Dear colleague,

A germanium oxide film that gains thickness by oxygen diffusion and loses it by GeO evaporation approaches a finite thickness, while the germanium beneath it continues to be consumed. Below I derive the growth law from its premises, then work out what it implies for film thickness, germanium consumption and sample weight. A numerical example closes the letter.

## Premises and conventions

Let $x(t)$ be the thickness of a flat, laterally uniform GeO$_2$ film on germanium at time $t$. I use these premises.

1. The film has constant density. Each GeO$_2$ formula unit occupies the volume $\Omega$, so the film holds $x/\Omega$ formula units per unit area.
2. The film grows at its inner interface by $\mathrm{Ge + O_2 \to GeO_2}$. The oxygen arrives as dissolved O$_2$, with constant diffusion coefficient $D$.
3. The gas holds the concentration of dissolved O$_2$ at the outer surface at a constant value $C^*$. The interface reaction is fast enough to hold it at zero at the germanium.
4. At each instant the O$_2$ flux is the same at every depth in the film. Dissolved O$_2$ is left out of the count of film thickness and sample mass.
5. The outer surface loses germanium by $\mathrm{GeO_2 \to GeO(g) + \tfrac12 O_2(g)}$. The number of GeO molecules leaving per unit area and time is a constant $J_v>0$, and none of them return.
6. Temperature and gas pressure are constant, and the surface is bare at the start: $x(0)=0$.

## From fluxes to the rate equation

Measure depth $z$ from the outer surface, so that the germanium lies at $z=x$. Fick's first law gives the inward flux $J=-D\,dc/dz$. By premise 4, $J$ does not depend on $z$, so the concentration $c$ is linear in $z$. The boundary values $c(0)=C^*$ and $c(x)=0$ then fix

$$c(z)=C^*\left(1-\frac{z}{x}\right),\qquad J=\frac{DC^*}{x}.$$

Each arriving O$_2$ molecule makes one GeO$_2$ unit, and each departing GeO molecule removes one. The balance of formula units per unit area is therefore

$$\frac{d}{dt}\left(\frac{x}{\Omega}\right)=\frac{DC^*}{x}-J_v .$$

Multiply by $\Omega$ and define $k_p=\Omega DC^*$ and $k_v=\Omega J_v$. The result is

$$\frac{dx}{dt}=\frac{k_p}{x}-k_v. \tag{1}$$

Here $k_p$ has the dimension length squared per time, and $k_v$ is a length per time. In this convention, growth without evaporation obeys $x^2=2k_pt$. If your parabolic constant $B$ is defined by $x^2=Bt$, then $B=2k_p$.

Equation (1) also gives a way to read both constants from rate data. Plotted against $1/x$, the rate $dx/dt$ is a straight line of slope $k_p$ and intercept $-k_v$.

## Integrating from a bare surface

The rate vanishes at

$$x_L=\frac{k_p}{k_v}. \tag{2}$$

For $0<x<x_L$ the right side of (1) is positive, so a film in this range thickens. Time can then be treated as a function of thickness:

$$\frac{dt}{dx}=\frac{x}{k_p-k_vx}.$$

This form removes the difficulty at the start. The rate $dx/dt$ diverges as $x\to0$, but its reciprocal goes smoothly to zero there, so the integral from $x=0$ is well defined.

To integrate, split the fraction:

$$\frac{x}{k_p-k_vx}=-\frac1{k_v}+\frac{k_p}{k_v}\,\frac1{k_p-k_vx}.$$

Putting the right side over a common denominator gives the numerator $-(k_p-k_vx)+k_p=k_vx$ over $k_v(k_p-k_vx)$, which confirms the split. With $x'$ as the integration variable, the second term contributes

$$\frac{k_p}{k_v}\int_0^x\frac{dx'}{k_p-k_vx'}
=-\frac{k_p}{k_v^2}\ln\frac{k_p-k_vx}{k_p}.$$

Adding the first term gives the growth law

$$\boxed{\,t=-\frac{x}{k_v}-\frac{k_p}{k_v^2}\ln\left(1-\frac{k_vx}{k_p}\right),\qquad 0\le x<\frac{k_p}{k_v}\,} \tag{3}$$

As $x$ rises towards $x_L$, the logarithm tends to $-\infty$ and $t$ tends to $+\infty$. Since $t$ increases continuously from zero to infinity over the interval $0\le x<x_L$, each time $t\ge0$ corresponds to one thickness in that interval. The film therefore approaches $x_L$ without reaching it at any finite time.

## Scaled form and explicit thickness

Define the characteristic time and two dimensionless variables:

$$t_L=\frac{k_p}{k_v^2},\qquad u=\frac{x}{x_L},\qquad \tau=\frac{t}{t_L}.$$

Dividing (3) by $t_L$ gives

$$\tau=-u-\ln(1-u). \tag{4}$$

Both rate constants have disappeared. All runs that satisfy the premises fall on this one curve when thickness is measured in units of $x_L$ and time in units of $t_L$.

The curve can also be solved for thickness. Exponentiating (4) gives $1-u=e^{-\tau-u}$. Set $v=1-u$, so that $0<v\le1$. Then

$$v=e^{-1-\tau}e^{v},\qquad\text{hence}\qquad -v\,e^{-v}=-e^{-1-\tau}.$$

The Lambert function $W$ is defined by $We^W=q$ for a given argument $q$. Here $-v$ lies between $-1$ and $0$, which selects the principal branch $W_0$. Thus

$$x(t)=x_L\left[1+W_0\!\left(-e^{-1-t/t_L}\right)\right]. \tag{5}$$

At $t=0$ the argument is $-1/e$, where $W_0=-1$, and (5) returns $x=0$. As $t\to\infty$ the argument tends to zero, $W_0$ tends to zero, and $x$ tends to $x_L$.

## Early growth

For $0\le u<1$, the logarithmic series turns (4) into

$$\tau=\frac{u^2}{2}+\frac{u^3}{3}+\frac{u^4}{4}+\cdots .$$

The first term alone gives $x^2=2k_pt$. All the later terms are positive for $u>0$, so at a given time the evaporating film is thinner than the purely parabolic one.

To find the first correction, set $s=\sqrt{2\tau}$. Then $s^2=u^2+\tfrac23u^3+O(u^4)$, and its square root is $s=u+\tfrac13u^2+O(u^3)$. Inverting gives $u=s-\tfrac13s^2+O(s^3)$. In the original variables this reads

$$x=\sqrt{2k_pt}-\frac23k_vt+O(t^{3/2}). \tag{6}$$

The film has lost the thickness $k_vt$ by evaporation, yet to this order it is thinner by two thirds of that amount. The missing third is extra growth: a thinner film carries a larger oxygen flux. The section "Germanium consumed" confirms this by counting the germanium oxidised.

## Late growth

Write the relation for $v$ as

$$\frac{x_L-x}{x_L}=e^{-1-t/t_L}\,e^{(x_L-x)/x_L}.$$

As the film approaches its limit, the last factor tends to one. Therefore

$$x_L-x\sim x_L\,e^{-1-t/t_L}\qquad(t\to\infty), \tag{7}$$

where $\sim$ means that the ratio of the two sides tends to one. The remaining distance to the limit falls by a factor $e$ in each further interval $t_L$, asymptotically.

If you want the time to reach a chosen fraction $f<1$ of the limiting thickness, equation (4) gives it directly as $t_f=t_L[-f-\ln(1-f)]$.

## Germanium consumed

Let $y$ be the thickness equivalent of all the oxide formed, including the part that has since evaporated. In other words, $y/\Omega$ is the number of germanium atoms oxidised per unit area. Its rate is the growth term of (1):

$$\frac{dy}{dt}=\frac{k_p}{x}=\frac{dx}{dt}+k_v.$$

Integration from the bare surface gives

$$y=x+k_vt. \tag{8}$$

Inserting (6) gives $y=\sqrt{2k_pt}+\tfrac13k_vt+O(t^{3/2})$. The positive second term is the extra growth identified above.

At late times $x\to x_L$, so $y$ approaches the straight line $x_L+k_vt$. Consumption thus begins parabolically and becomes linear, which is the meaning of the word paralinear. The late straight line has slope $k_v$, and its extension to $t=0$ meets the vertical axis at $x_L$.

Replacing $k_vt$ by $x_L\tau$ and using (4) turns (8) into

$$\frac{y}{x_L}=-\ln\left(1-\frac{x}{x_L}\right). \tag{9}$$

This allows both constants to be found from one sample that began bare, if you know $x$, $y$ and $t$. Equation (8) gives $k_v=(y-x)/t$. Dividing (9) by $u$ gives

$$\frac{y}{x}=\frac{-\ln(1-u)}{u}=1+\frac u2+\frac{u^2}{3}+\cdots .$$

The right side rises continuously from one to infinity as $u$ goes from zero to one. Any measured ratio $y/x>1$ therefore fixes one value of $u$. Then $x_L=x/u$ and $k_p=k_vx_L$.

## What a balance would show

The sample gains the oxygen held in the film and loses the germanium carried away as GeO. The oxygen in the evaporated GeO was first taken from the gas, so it makes no net contribution to the sample mass. With $m_{\mathrm{Ge}}$ and $m_{\mathrm{O}}$ the atomic masses, the mass change per unit area is

$$\Delta m=\frac{2m_{\mathrm O}\,x-m_{\mathrm{Ge}}\,k_vt}{\Omega}. \tag{10}$$

Define $r=m_{\mathrm{Ge}}/(2m_{\mathrm O})$. Differentiating (10) and using (1) gives

$$\frac{d(\Delta m)}{dt}=\frac{2m_{\mathrm O}}{\Omega}\left[\frac{k_p}{x}-(1+r)k_v\right].$$

The bracket decreases as the film thickens. It is positive at first and negative near $x_L$, so the mass has one maximum, at

$$x_m=\frac{x_L}{1+r}. \tag{11}$$

Substitution into (4) gives the time of the maximum:

$$t_m=t_L\left[-\frac1{1+r}+\ln\frac{1+r}{r}\right].$$

After $t_m$ the film still thickens, while the sample becomes lighter. Because $x$ is bounded and $k_vt$ is not, the mass change eventually passes through zero and becomes negative. It does so once, since it falls steadily after the maximum. The scaled thickness $u_z$ at that crossing is the nonzero solution of

$$u_z=r\left[-u_z-\ln(1-u_z)\right]. \tag{12}$$

A zero reading on the balance can therefore belong to an oxidised sample as well as to an untouched one.

## Starting with an oxide

Suppose instead that the run begins with a film of thickness $x_0\ne x_L$. Integrating the same split fraction from $x_0$ to $x$ gives

$$t=\frac{x_0-x}{k_v}+\frac{k_p}{k_v^2}\ln\frac{x_L-x_0}{x_L-x}. \tag{13}$$

If $x_0<x_L$, the film thickens. If $x_0>x_L$, equation (1) is negative and the film thins. In both cases the two differences in the logarithm have the same sign, and the time diverges as $x\to x_L$. A film that starts at $x_L$ stays there. The limiting thickness is thus independent of the starting thickness under premises 1 to 5 and constant gas conditions.

## Numerical illustration

Consider a model germanium surface, initially bare, in dry O$_2$ at 550 °C and 1 bar. For these conditions I assume $k_p$ = 0.05 nm²/s and $k_v$ = 0.001 nm/s. The numbers below are results of this model.

Equation (2) gives a limiting thickness of 50 nm, and the characteristic time $t_L$ is 50000 s. For a run of 15000 s the scaled time is $\tau$ = 0.300. Solving (4), or evaluating (5), gives

$$u=\frac{x}{x_L},\qquad x=x_Lu,$$

with $u$ = 0.589 and a film thickness of **29.4 nm**.

The same run without evaporation would give $\sqrt{2k_pt}$ = 38.7 nm. Evaporation has removed the equivalent of 15 nm of oxide, and by (8) the germanium oxidised corresponds to 44.4 nm. The film is thinner than the parabolic one by 9.29 nm, which is less than the evaporated thickness because the thinner film admitted more oxygen. To reach nine tenths of its limiting thickness, the film needs 7.01 × 10⁴ s from the start.

The plot below shows the film thickness $x$, the thickness equivalent $y$ of all the oxide formed, and the parabolic law without evaporation, for an initially bare surface with $k_p$ = 0.05 nm²/s and $k_v$ = 0.001 nm/s. The film levels off towards $x_L$, while $y$ keeps rising and approaches a straight line. The parabolic curve lies between the two, above the film that remains and below the total oxide formed.

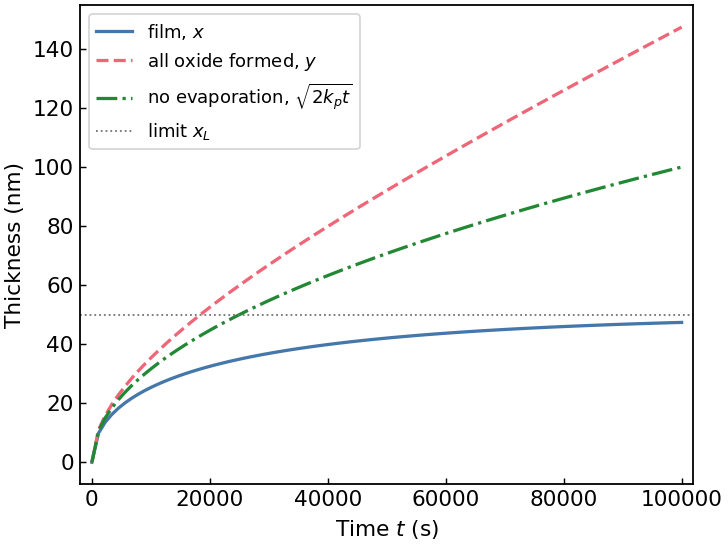

For the balance, take atomic masses of 72.63 amu for germanium and 15.999 amu for oxygen. The sample is heaviest after 2960 s, when the film is 15.3 nm thick. It returns to its starting mass after 1.19 × 10⁴ s, with an oxide of 27.1 nm. At the end of the run it is lighter than it was when bare, although its oxide film is still growing at 6.98 × 10⁻⁴ nm/s.